# Barrier, masses and critical radius of a germanium dot in oxide, inferred from its levels

An electron stored in a germanium nanocrystal (a dot) in SiO₂ occupies a discrete level. The height of that level depends on the radius of the dot, on the barrier, and on the effective masses on the two sides of the interface. We derive this dependence and invert it for a set of level data. We then carry the errors of the data through to the parameters and to the critical radius, below which the dot binds no electron.

## Model and conventions

The dot is a sphere of radius $R$ in an oxide that extends to infinity. The results rest on four premises.

1. One electron is described by an envelope function $\psi$ in a single isotropic, parabolic band, with mass $m_i$ inside the dot and $m_o$ outside. Masses are quoted in units of the free-electron mass $m_e$.
2. The potential energy $V$ is zero inside and $V_0>0$ outside, with a sharp step. Energies are thus counted upward from the conduction band edge of the dot material. There is no applied field, image potential or other charge.
3. The parameters $V_0$, $m_i$ and $m_o$ depend neither on the energy nor on $R$.
4. The Hamiltonian is $H=-\tfrac{\hbar^2}{2}\nabla\cdot\tfrac{1}{m}\nabla+V$. It keeps $\psi$ and $m^{-1}\,\partial\psi/\partial r$ continuous at the interface (the BenDaniel–Duke conditions).

We write $E$ for the ground level and $B=V_0-E$ for its binding energy, the energy needed to lift the electron to the oxide band edge.

## The problem

The following values were made for this exercise and are rounded as data would be. Parameters inferred from them belong to the model, and are not measured properties of germanium or SiO₂.

| Dot | Radius $R$ (nm) | Level $E$ (eV) | Binding energy $B$ (eV) |
|---|---|---|---|
| 1 | 2.50 | 0.300 | 2.70 |
| 2 | 1.50 | 0.626 | not given |
| 3 | 4.00 | 0.143 | not given |

The standard uncertainties, rounding included, are 0.02 nm for each radius, 0.003 eV for each level and 0.05 eV for the binding energy. The errors are taken as independent and are propagated to first order.

The task is to find $V_0$, $m_i$, $m_o$ and the critical radius $R_c$ from dots 1 and 2, each with its uncertainty. Dot 3 is held back to test the result.

## The level equation

Angular momentum adds a positive term to the energy, so the ground state is an s state. The solutions that are regular at the centre and decay at infinity are

$$\psi\propto\frac{\sin kr}{r}\quad(r<R),\qquad \psi\propto\frac{e^{-Kr}}{r}\quad(r>R).$$

We use the dimensionless wave number and decay constant

$$x=kR=\frac{R\sqrt{2m_iE}}{\hbar},\qquad y=KR=\frac{R\sqrt{2m_oB}}{\hbar}.\tag{1}$$

At the interface, $R\psi'/\psi$ equals $x\cot x-1$ on the inner side and $-(1+y)$ on the outer side. Dividing each by its own mass and equating the two gives

$$x\cot x=1-\mu\,(1+y),\qquad \mu=\frac{m_i}{m_o}.\tag{2}$$

The ground state has no node, so $0<x<\pi$. Define $f(x)=1-x\cot x$ and $g(x)=f(x)/x^2$. On this interval the series of the cotangent gives

$$g(x)=\sum_{p=0}^{\infty}\frac{2\zeta(2p+2)}{\pi^{2p+2}}\,x^{2p}=\frac13+\frac{x^2}{45}+\dots,\tag{3}$$

where $\zeta$ is the Riemann zeta function. All coefficients are positive. Hence $f$ rises monotonically from zero, $g$ rises from $1/3$, and both diverge at $x=\pi$.

## The critical radius

Equation (2) reads $f(x)=\mu(1+y)$. Let $E$ rise from zero to $V_0$ at fixed $R$. The right side falls to $\mu$, while the left side rises from zero as $x$ grows toward $x_0=R\sqrt{2m_iV_0}/\hbar$.

If $x_0\ge\pi$, the left side diverges on the way and the two sides cross. If $x_0<\pi$, they cross when $f(x_0)>\mu$ and not otherwise. A bound state therefore requires $R>R_c$, where

$$x_c\cot x_c=1-\mu,\qquad R_c=\frac{\hbar\,x_c}{\sqrt{2m_iV_0}},\tag{4}$$

and $x_c$ is the root between $0$ and $\pi$. Equal masses give $x_c=\pi/2$, and a lighter mass inside gives a smaller root. Substituting $x_c^2=\mu/g(x_c)$ and using $g>1/3$ yields a bound that does not contain $m_i$:

$$R_c=\frac{\hbar}{\sqrt{2m_oV_0\,g(x_c)}}<\hbar\sqrt{\frac{3}{2m_oV_0}}.\tag{5}$$

## Inverting the data

### The barrier

Subscripts 1, 2 and 3 label the dots. Dot 1 gives the barrier directly: $V_0=E_1+B_1$ = 3.00 eV. By premise 3 the same barrier holds for dot 2, so $B_2=V_0-E_2$ = 2.37 eV.

### One dot gives a curve of mass pairs

From (1), the mass ratio is $\mu=(B/E)\,x^2/y^2$. Inserting this in (2) removes the masses and the radius:

$$g(x)=\frac{B}{E}\,\frac{1+y}{y^2}.\tag{6}$$

This is a quadratic equation for $y$, with the positive root

$$y=Y(x)=\frac{1+\sqrt{1+4c}}{2c},\qquad c=\frac{E}{B}\,g(x).\tag{7}$$

Every trial value of $x$ between $0$ and $\pi$ therefore supplies a pair of masses that reproduces the level and the binding energy of that dot:

$$m_i=\frac{\hbar^2x^2}{2ER^2},\qquad m_o=\frac{\hbar^2Y(x)^2}{2BR^2}.\tag{8}$$

One dot thus confines the masses to a curve, and a second dot is needed to select a point on it.

### Two dots give an intersection

The two dots share their masses. By (1), $x_2=\rho x_1$ and $y_2=\eta y_1$, with ratios that the data fix:

$$\rho=\frac{R_2}{R_1}\sqrt{\frac{E_2}{E_1}},\qquad \eta=\frac{R_2}{R_1}\sqrt{\frac{B_2}{B_1}}.$$

Here $\rho$ = 0.867 and $\eta$ = 0.563, both below one. Let $Y_j$ be the function (7) formed with $E_j/B_j$. The problem reduces to one equation for $x_1$:

$$Q(x_1)=\frac{Y_2(\rho x_1)}{\eta\,Y_1(x_1)}=1.\tag{9}$$

By (8), $Q^2$ is the outer mass required by dot 2 divided by that required by dot 1. As $x_1\to0$, $Q$ tends to 0.782, which is below one. As $x_1\to\pi$, $Y_1$ vanishes while $Y_2$ stays finite, so $Q$ diverges. A root therefore exists. The table shows it between two trial values.

| $x_1$ | $m_i/m_e$ | $m_o/m_e$ from dot 1 | $m_o/m_e$ from dot 2 |
|---|---|---|---|
| 2.00 (trial) | 0.0813 | 0.880 | 0.682 |
| 2.43 (root) | 0.120 | 0.502 | 0.502 |
| 2.80 (trial) | 0.159 | 0.177 | 0.325 |

At the root, $y_1$ = 14.9 and $\mu$ = 0.238. Equation (4) then gives $x_c$ = 0.826 and $R_c$ = 0.269 nm, below the bound (5) of 0.276 nm.

An infinite barrier would force $x=\pi$ in (2). Reading the level of dot 1 in that way would return an inner mass of 0.201 $m_e$, larger than $m_i$ by the factor $(\pi/x_1)^2$ = 1.68.

### The solution is unique

Define the logarithmic slopes of the two functions in (6):

$$a(x)=\frac{d\ln g}{d\ln x}=\frac{x^2}{f}+f-3,\qquad b(y)=-\frac{d}{d\ln y}\ln\frac{1+y}{y^2}=\frac{2+y}{1+y}.\tag{10}$$

The first form follows from $xf'=x^2+f^2-f$. By (3), $a$ is the mean of the exponent $2p$, with the terms of the series as weights. Its derivative with respect to $\ln x$ is the variance of that exponent. So $a$ is positive and increases with $x$, whereas $b$ decreases with $y$.

Equation (6) gives $d\ln Y/d\ln x=-a/b$, and hence

$$\frac{d\ln Q}{d\ln x_1}=\frac{a_1}{b_1}-\frac{a_2}{b_2}.$$

At any root of (9) we have $x_2<x_1$ and $y_2<y_1$, because $\rho$ and $\eta$ are below one. It follows that $a_1>a_2$ and $b_1<b_2$, so the slope is positive. A continuous function that crosses one upward at every root cannot have two roots. The data therefore determine a single pair of masses.

The plot below shows the mass pairs (8) that reproduce the level of each dot, with the barrier fixed at $V_0$ = 3.00 eV. The curves of dots 1 and 2 cross once, at $m_i/m_e$ = 0.120 and $m_o/m_e$ = 0.502, where that of the larger dot falls more steeply. The curve of dot 3, which plays no part in the inversion, passes close to this crossing.

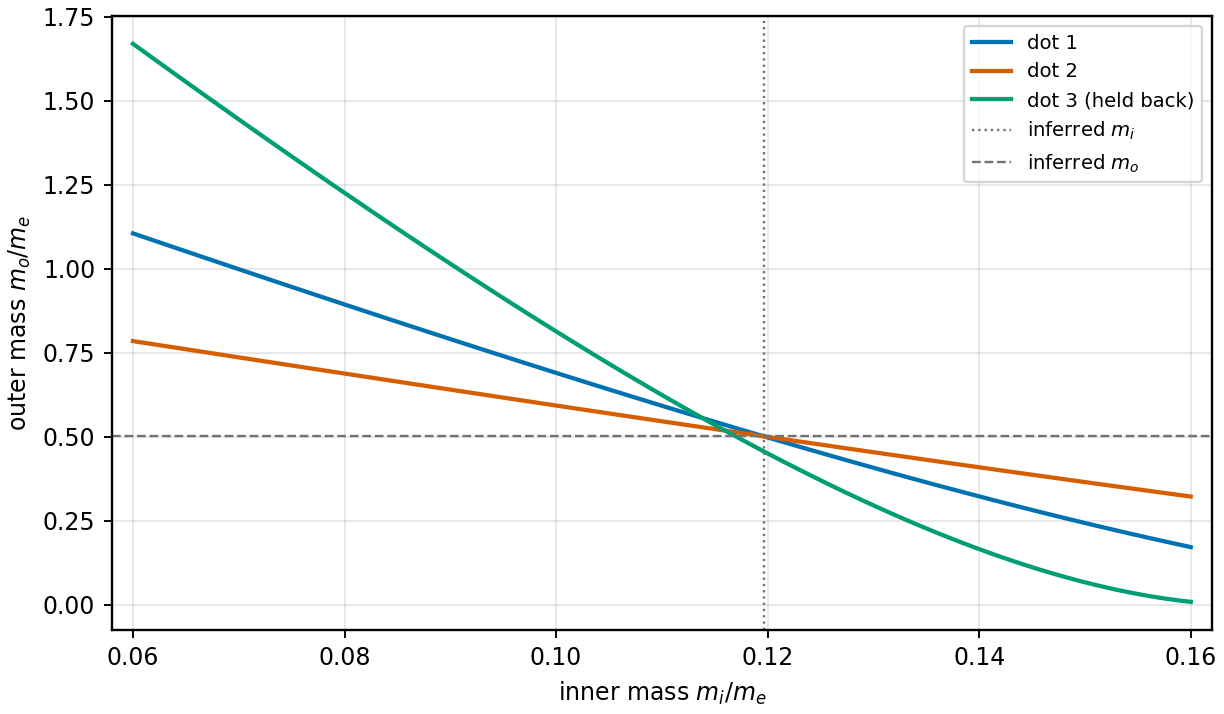

## How the errors carry through

### The linearised level equation

Write $\epsilon_i=\delta m_i/m_i$ and $\epsilon_o=\delta m_o/m_o$. Varying (1) gives

$$\delta\ln x=\tfrac12\epsilon_i+\tfrac12\frac{\delta E}{E}+\frac{\delta R}{R},\qquad \delta\ln y=\tfrac12\epsilon_o+\tfrac12\frac{\delta B}{B}+\frac{\delta R}{R}.$$

Varying (6) gives $a\,\delta\ln x+b\,\delta\ln y=\delta B/B-\delta E/E$. Combining these relations yields one linear equation for each dot $j$:

$$a_j\epsilon_i+b_j\epsilon_o=s_j,\qquad s_j=-(a_j+2)\frac{\delta E_j}{E_j}+(2-b_j)\frac{\delta B_j}{B_j}-2(a_j+b_j)\frac{\delta R_j}{R_j}.\tag{11}$$

The binding energy of dot 2 is a derived quantity, so its error is $\delta B_2=\delta E_1+\delta B_1-\delta E_2$. Solving the equations for dots 1 and 2 gives

$$\epsilon_i=\frac{b_2s_1-b_1s_2}{D},\qquad \epsilon_o=\frac{a_1s_2-a_2s_1}{D},\qquad D=a_1b_2-a_2b_1.\tag{12}$$

The coefficients are $a_1$ = 2.34, $b_1$ = 1.06, $a_2$ = 1.21 and $b_2$ = 1.11, so that $D$ = 1.30. If the two radii approached each other, $D$ would tend to zero and the errors of the masses would grow as $1/D$.

### The error of the critical radius

Varying $f(x_c)=\mu$ gives $(a_c+2)\,\delta\ln x_c=\epsilon_i-\epsilon_o$, where $a_c=a(x_c)$. With (4), and with $\delta V_0=\delta E_1+\delta B_1$,

$$\frac{\delta R_c}{R_c}=-\frac{a_c}{2(a_c+2)}\,\epsilon_i-\frac{1}{a_c+2}\,\epsilon_o-\frac12\frac{\delta V_0}{V_0}.\tag{13}$$

Here $a_c$ = 0.099. The weight of the inner mass is 0.024 and that of the outer mass is 0.48. The critical radius is thus 20 times as sensitive to a relative change of $m_o$ as to one of $m_i$.

### The error budget

Each row below raises one datum by its standard uncertainty and lists the signed changes from (12) and (13). Because the data errors are independent, each column adds in quadrature.

| Datum raised | $m_i$ (%) | $m_o$ (%) | $R_c$ (%) |
|---|---|---|---|
| $E_1$ | -3.8 | 4.2 | -2.0 |
| $B_1$ | -0.1 | 1.8 | -1.7 |
| $E_2$ | 1.3 | -3.0 | 1.4 |
| $R_1$ | -4.6 | 5.1 | -2.3 |
| $R_2$ | 5.0 | -11.1 | 5.2 |
| Quadrature sum | 7.9 | 13.4 | 6.4 |

The inferred parameters of the model are therefore:

- Barrier: $V_0$ = 3.00 ± 0.05 eV.
- Inner mass: $m_i/m_e$ = 0.120 ± 0.009.
- Outer mass: $m_o/m_e$ = 0.50 ± 0.07.
- Critical radius: $R_c$ = 0.27 ± 0.02 nm.

The value of $R_c$ is an extrapolation within the model. It applies the four premises at a radius that is 0.18 times the smallest radius in the data, and its uncertainty contains the data errors alone.

The two radii supply 74% of the variance of $m_i$ and 83% of that of $m_o$. The radius of dot 2 by itself supplies 66% of the variance of $R_c$. Halving its uncertainty would therefore narrow $R_c$ more than halving that of any other datum.

An error in one radius moves the solution along the mass curve of the other dot, which has the negative logarithmic slope $-a/b$. One mass then rises as the other falls. Summing the row-by-row products of the two mass columns and dividing by both quadrature sums gives the correlation coefficient, -0.94.

## Testing with the third dot

Solving (2) at $R_3$ = 4.00 nm with the inferred parameters predicts a level of 141 meV. To find its error, put $\delta B=\delta V_0-\delta E$ in (11) and solve for the level:

$$\left[a+2+(2-b)\frac{E}{B}\right]\frac{\delta E}{E}=-a\,\epsilon_i-b\,\epsilon_o+(2-b)\frac{\delta V_0}{B}-2(a+b)\frac{\delta R}{R}.\tag{14}$$

For dot 3, $a_3$ = 4.25 and $b_3$ = 1.04. Evaluating (14) for each row of the budget keeps the correlations between the parameters and gives an uncertainty of 4.7 meV. Treating the three parameters as independent would give the larger value 8.2 meV, because it discards the partial cancellation between the two mass terms.

The uncertainty of $R_3$ contributes 1.2 meV, and that of the level datum contributes 3.0 meV. Added in quadrature to the correlated result, they give 5.7 meV for the difference between datum and prediction. That difference is 2 meV, so dot 3 agrees with the model within one standard uncertainty.

## A common error in the length scale

A calibration error that multiplies every radius by the same factor $\lambda$ lies outside the budget of independent errors. It leaves $\rho$, $\eta$ and the ratios $E/B$ unchanged, and hence also $x_1$, $y_1$, $\mu$ and $V_0$. By (8) both masses are multiplied by $\lambda^{-2}$, and by (4) the critical radius is multiplied by $\lambda$.

The products $m_iR^2$ and $m_oR^2$ stay the same for every dot, so the predicted level of dot 3 does not move. The agreement of dot 3 therefore tests the size dependence of the level and leaves the length calibration untested. A small relative error in that calibration passes into $R_c$ at full size, and into both masses at twice the size with the opposite sign.